Appendix A. Defect-band alignment and voltage acceleration: limits and scaling

A.1 Premises and conventions

A germanium pFET under negative gate bias charges dielectric defects by hole capture. The defects have areal density Nt, lie at one depth, and have electron levels spread as a Gaussian of standard deviation σ. At zero dielectric field the mean level lies at energy μ below the channel Fermi level. The quantities q, F, V and μ are positive magnitudes, and N is the areal density of charged defects. The stress lasts long enough for occupancy to reach equilibrium, the degeneracy factor is 1, and the field of the trapped charge is left out. The Fermi level stays fixed relative to the band edges at the channel surface.

Let F be the field in a reference layer of relative permittivity κ₁. With no charge in the layers, continuity of displacement gives the potential drop between channel and defect as xF, where x = κ₁ Σ dᵢ/κᵢ runs over the layers between them. The same sum over the whole stack defines L, so F = (V − V₀)/L, where V₀ is the gate voltage at which F vanishes at the fixed surface potential. The negative gate raises the defect levels by qxF relative to the channel.

A.2 Dimensional analysis

Charge, depth and field enter through the energy qxF alone. The six quantities N, Nt, qxF, μ, σ and kT contain two independent dimensions, areal density and energy, so four dimensionless groups remain:

n = N/Nt, f = qxF/σ, m = μ/σ, τ = kT/σ.

Define z = f − m. For τ → 0 a defect is charged when its level lies above the Fermi level, which gives

n = Φ(z), with Φ(z) = ∫ φ(s) ds from −∞ to z and φ(s) = exp(−s²/2)/√(2π).

With λ(z) = φ(z)/Φ(z), differentiation gives the field exponent

γ = d ln N/d ln F = fλ(z).

The other logarithmic sensitivities are ∂ln N/∂ln μ = −mλ and ∂ln N/∂ln σ = −zλ. The three add to zero because scaling all energies by one factor leaves n unchanged. Since F is proportional to V − V₀, the exponent in gate voltage is

γ_V = d ln N/d ln V = γV/(V − V₀).

A.3 Bounds on λ

Two positive integrals over s from −∞ to z supply the bounds:

∫ (z − s)φ(s) ds = zΦ + φ > 0,
∫ (z − s)²φ(s) ds = (1 + z²)Φ + zφ > 0.

For z < 0 they give |z| < λ < |z| + 1/|z|. Differentiating λ gives λ′ = −λ(z + λ), which is negative by the first integral. Thus λ falls as z rises. The derivative of z + λ is 1 − λ(z + λ), the variance of a standard normal variable restricted to s < z; it is positive, so z + λ rises with z.

A.4 Regimes of alignment

Tail, z ≪ −1. Write y = |z|. Repeated integration by parts gives

Φ = (φ/y)(1 − 1/y² + 3/y⁴ − …),
λ = y + 1/y − 2/y³ + …

The exponent is therefore γ ≈ f(m − f) + f/(m − f), the second term being the leading correction.

Centre, |z| ≪ 1. Expansion about z = 0 gives

n ≈ 1/2 + z/√(2π),
γ ≈ f√(2/π)[1 − z√(2/π)].

At half filling, qxF = μ and γ = √(2/π) μ/σ.

Saturation, z ≫ 1. Here n ≈ 1 − φ(z)/z and γ ≈ fφ(z)[1 + φ(z)/z], so the exponent tends to zero as the band fills.

The leading forms of λ in the tail and at the centre, |z| and √(2/π), meet at z = −√(2/π). The tangent to n at the centre reaches full occupancy at z = √(π/2). These crossings define the two crossovers in field:

qxF = μ − σ√(2/π), from tail to centre,
qxF = μ + σ√(π/2), from centre to saturation.

A.5 Small and large field, and the peak exponent

For F → 0 at fixed μ and σ, put λ₀ = λ(−m). Then

γ ≈ fλ₀[1 − f(λ₀ − m)].

The exponent vanishes linearly with field, while n tends to Φ(−m). For F → ∞ the exponent vanishes again, through saturation. In between,

dγ/df = λ[1 − f(z + λ)].

The product f(z + λ) rises from zero without bound, so it equals 1 at one field F*, where γ is largest. For m ≫ 1 the tail expansion turns this condition into

qxF*/σ ≈ m/2 + 2/m,
γ_max ≈ m²/4 + 1.

To leading order the peak lies where the field has covered half of μ. Near F* the exponent is stationary, so N follows a power law there.

If a stress field F_s does not exceed F*, then γ is smaller at every lower field. Integrating γ over ln F shows that N(F) exceeds N(F_s)(F/F_s)^γ(F_s) for all F < F_s. Extrapolation with the stress exponent then underestimates the charge.

The depth x enters as F does, through qxF, and therefore has the same limits and the same exponent at fixed F.

A.6 Small and large μ, and a band offset

For μ → 0, z tends to f and

γ ≈ fλ(f){1 + m[f + λ(f)]}.

For μ − qxF ≫ σ the tail form applies, and γ grows as fm at fixed field.

Let an offset raise μ by Δμ = δσ at fixed F, and let r be the factor by which N changes. The definition of λ gives

r = Φ(z − δ)/Φ(z) = exp(zδ − δ²/2) λ(z)/λ(z − δ).

The exponent changes by the inverse ratio of λ, γ′/γ = λ(z − δ)/λ(z) > 1. Multiplication gives

rγ′/γ = exp(zδ − δ²/2).

For z < 0 it follows that r < exp(−|z|δ − δ²/2). For small δ,

ln r ≈ −λδ − λ(z + λ)δ²/2.

In the tail this tends to −|z|δ − δ²/2. The simple exponential exp(−|z|Δμ/σ) is thus the limit |z| ≫ 1 with δ ≪ 1. The quadratic term equals the linear one at Δμ = 2(μ − qxF), which marks the crossover from small to large offset.

At fixed N, z is fixed instead. The permitted gate voltage then rises by ΔV = (L/x)Δμ/q, and the exponent rises from γ to γ + δλ(z).

A.7 Small and large temperature

At finite temperature each defect is charged with its Fermi probability:

n = ∫ φ(s)/{1 + exp[(s − z)/τ]} ds, over all s.

Integration by parts turns this into an average of the zero-temperature result:

n = ∫ Φ(z + τv) w(v) dv, with w(v) = 1/[4 cosh²(v/2)], over all v.

The weight w is even and has variance π²/3. For small τ this gives

n ≈ Φ(z) − (π²/6)τ²zφ(z),
γ ≈ fλ{1 − (π²/6)τ²[1 − z(z + λ)]}.

For z < 0 the leading correction therefore raises the charge and lowers the exponent.

When z lies below −1/τ by much more than both 1 and τ, the Fermi probability becomes a Boltzmann factor over the range that dominates the integral. Completing the square gives

n ≈ exp[z/τ + 1/(2τ²)],
γ ≈ f/τ = qxF/kT.

The relative deficit of n from this form is less than exp[z/τ + 3/(2τ²)], because the Fermi probability differs from its Boltzmann factor by less than the square of that factor. Differentiating the Fermi probability also gives γ < qxF/kT at every alignment. The Boltzmann-weighted Gaussian is centred at s = −1/τ. Setting z equal to this centre defines the thermal crossover

kT_c = σ²/(μ − qxF).

A.8 Small and large σ

Hold u = qxF/μ < 1 fixed. At zero temperature a narrow band has

γ ≈ u(1 − u)(μ/σ)² + u/(1 − u).

A broad band has γ ≈ √(2/π) qxF/σ, with the centre correction given in A.4. The exponent thus changes from σ⁻² to σ⁻¹ scaling, and the leading forms cross at

σ_c = √(π/2)(μ − qxF).

At finite temperature the σ⁻² growth stops near

σ_T = √[kT(μ − qxF)],

which is the thermal crossover solved for σ. For σ → 0 the band becomes a single level with n = 1/{1 + exp[(μ − qxF)/kT]}. The tail regime occupies the interval between σ_T and σ_c when σ_T is the smaller.

A.9 Numbers for two model stacks

One model represents a Ge channel with GeOx/HfO₂, the other a Si-passivated Ge channel. The assumed parameters common to both are σ = 0.2 eV, x = 1.0 nm, L = 1.4 nm and V₀ = 0.3 V. The assumed mean distance is μ = 0.8 eV for GeOx/HfO₂ and 1.0 eV for the Si-passivated stack. The comparison thus isolates an offset Δμ = 0.200 eV. The gate voltage is V = 1.0 V and the temperature is 300 K.

The reference field is F = 0.500 V/nm, which gives qxF = 0.500 eV and f = 2.50. In the following lines the first value belongs to GeOx/HfO₂ and the second to the Si-passivated model.

Zero-temperature results:
Alignment z: −1.50; −2.50
Charged fraction n: 0.0668; 0.00621
Field exponent γ: 4.85; 7.06
Voltage exponent γ_V: 6.92; 10.1

Crossovers:
Gate voltage at peak γ, in V: 0.965; 1.09
Gate voltage from tail to centre, in V: 1.20; 1.48
Gate voltage at half filling, in V: 1.42; 1.70
Gate voltage from centre to saturation, in V: 1.77; 2.05
Broad-band width σ_c, in eV: 0.376; 0.627
Thermal width σ_T, in eV: 0.0881; 0.114
Thermal crossover T_c, in K: 1550; 928

Both models lie in the tail interval, since σ_T < σ < σ_c. The applied voltage lies above the peak of γ for GeOx/HfO₂ and below it for the Si-passivated model.

The peak condition f(z + λ) = 1 from A.5 is illustrated by the zero-temperature field exponent γ plotted against gate voltage, with σ = 0.2 eV, x = 1.0 nm, L = 1.4 nm and V₀ = 0.3 V held fixed, and μ = 0.8 eV for GeOx/HfO₂ and 1.0 eV for the Si-passivated model. Each curve rises from small values near V₀ to a single maximum at the marked voltage and falls again as the band fills. The larger μ moves the peak to higher voltage and raises γ over the whole range shown.

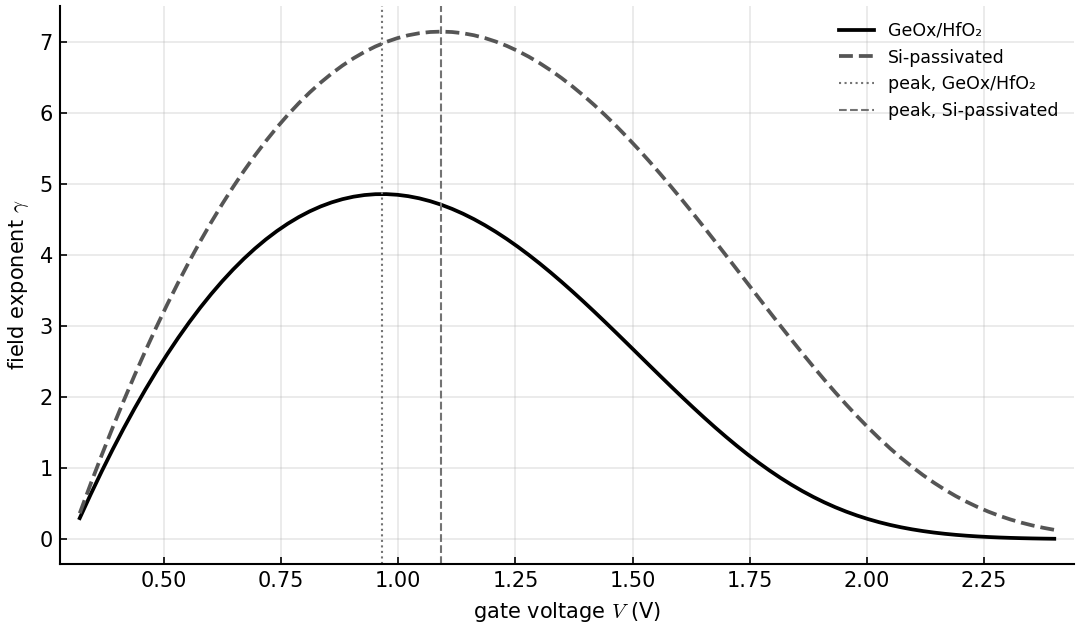

The offset multiplies N by r = 0.0929. The simple exponential would give 0.223, and the bound with the quadratic term gives 0.135. The crossover to a large offset lies at Δμ = 0.600 eV, above the offset used here. At equal charged fraction the offset permits an additional 0.280 V of gate voltage, and the field exponent is then 6.79.

Thermal averaging at 300 K changes the charged fractions to 0.0721 and 0.00749, and the field exponents to 4.64 and 6.71. The reduction factor becomes 0.104, so thermal smoothing weakens the benefit of the offset in this model.

For the Si-passivated model at zero temperature, a power law in F fitted locally at 1.0 V and extrapolated to 0.7 V predicts n = 1.20 × 10⁻⁴. The Gaussian band gives 1.78 × 10⁻⁴, larger by a factor of 1.48.